## Which strain response reaches the drive current?

**Question.** A long silicon test transistor in saturation has ballistic efficiency $B=$ 0.1. Predict how its drive current responds to each of these separate changes:

1. mobility $\mu$ rises by 10 % at fixed injection velocity $v$;
2. $v$ rises by 10 % at fixed $\mu$;
3. effective mass $m$ falls by 10 % at fixed scattering time $\tau$;
4. critical length $l$ shrinks to 0.1 of its value, without strain.

**Model.** Carriers are nondegenerate and occupy one isotropic parabolic band. Temperature $T$, width $W$ and the charge per area $Q$ at the top of the source barrier are fixed, and $l$ is fixed in changes 1–3. The drain injects no carriers over the barrier. Forward and returning carriers both have mean speed $v=\sqrt{2k_BT/\pi m}$.

### The sensitivity law

A fraction $r=l/(l+\lambda)$ of the injected flux returns to the source, where $\lambda$ is the mean free path for backscattering. If $J$ is the injected charge flux per width, then $I=WJ(1-r)$ and $Q=J(1+r)/v$. Hence

$$I=WQv\,\frac{1-r}{1+r}=WQvB,\qquad B=\frac{\lambda}{\lambda+2l}.$$

The diffusion coefficient is $D=v\lambda/2$, so the Einstein relation, with $q$ the elementary charge, gives $\lambda=2k_BT\mu/(qv)$. Substitution yields

$$\frac{WQ}{I}=\frac1v+\frac{ql}{k_BT\mu}.$$

The two terms on the right are the fractions $B$ and $1-B$ of the sum. Differentiation at fixed $l$ therefore gives

$$\frac{dI}{I}=(1-B)\frac{d\mu}{\mu}+B\frac{dv}{v}.$$

As $B\to1$, the mobility coefficient tends to 0 and the velocity coefficient to 1.

### Prediction by reasoning

**Change 1.** A longer $\lambda$ returns fewer carriers, so $I$ rises. The weight $1-B$ passes on most of the mobility gain.

**Change 2.** Faster injection raises $I$, but fixed $\mu$ forces $\lambda\propto1/v$ to shrink, which increases backscattering. The net gain is positive and carries the small weight $B$.

**Change 3.** With $\mu=q\tau/m$ and $v\propto m^{-1/2}$, both terms help:

$$\frac{dI}{I}=-\left(1-\frac B2\right)\frac{dm}{m}.$$

The gain exceeds that of change 1.

**Change 4.** Less backscattering raises $I$. The ratio $B/(1-B)=\lambda/(2l)$ grows from 1/9 to 10/9, so $B$ passes one half and velocity becomes the stronger lever.

### Calculation

For finite changes at fixed $l$, with primes marking the new values, the reciprocal form gives

$$\frac{I'}{I}=\left[B\frac{v}{v'}+(1-B)\frac{\mu}{\mu'}\right]^{-1}.$$

| Change | First-order gain in $I$ (%) | Finite gain in $I$ (%) |
|---|---:|---:|
| 1: $\mu$ up | 9 | 8.91 |
| 2: $v$ up | 1 | 0.917 |
| 3: $m$ down | 9.50 | 10.5 |

For change 4, $v$ and $\lambda$ are fixed, so $I\propto B$. The efficiency becomes 0.526, and the current grows by a factor of 5.26.

Repeating changes 1 and 2 in the shortened device gives finite gains of 4.50 % from mobility and 5.03 % from velocity. Their order has reversed: the same mobility gain now buys less current than the same velocity gain.

A mobility rise of 10 % buys more current than an equal velocity rise when $B<1/2$, and less when $B>1/2$. The curves give the two finite gains against the efficiency $B$ before the change, with $T$, $W$, $Q$ and $l$ fixed during each change. The long and the shortened device, marked by vertical lines, lie on opposite sides of the crossing.

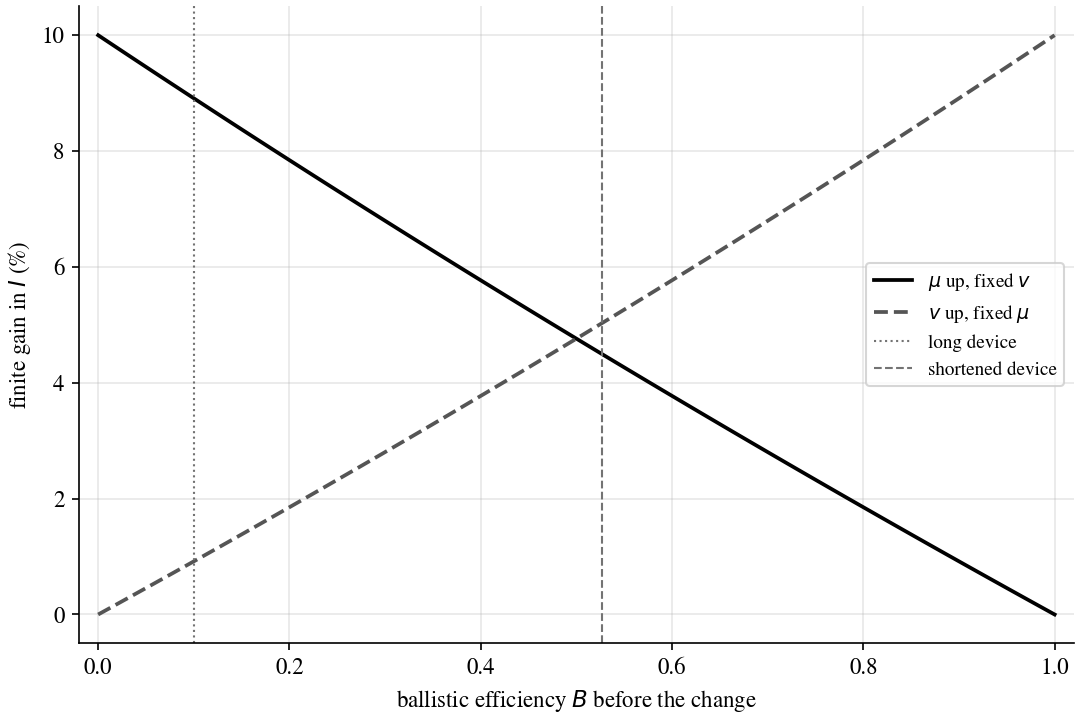

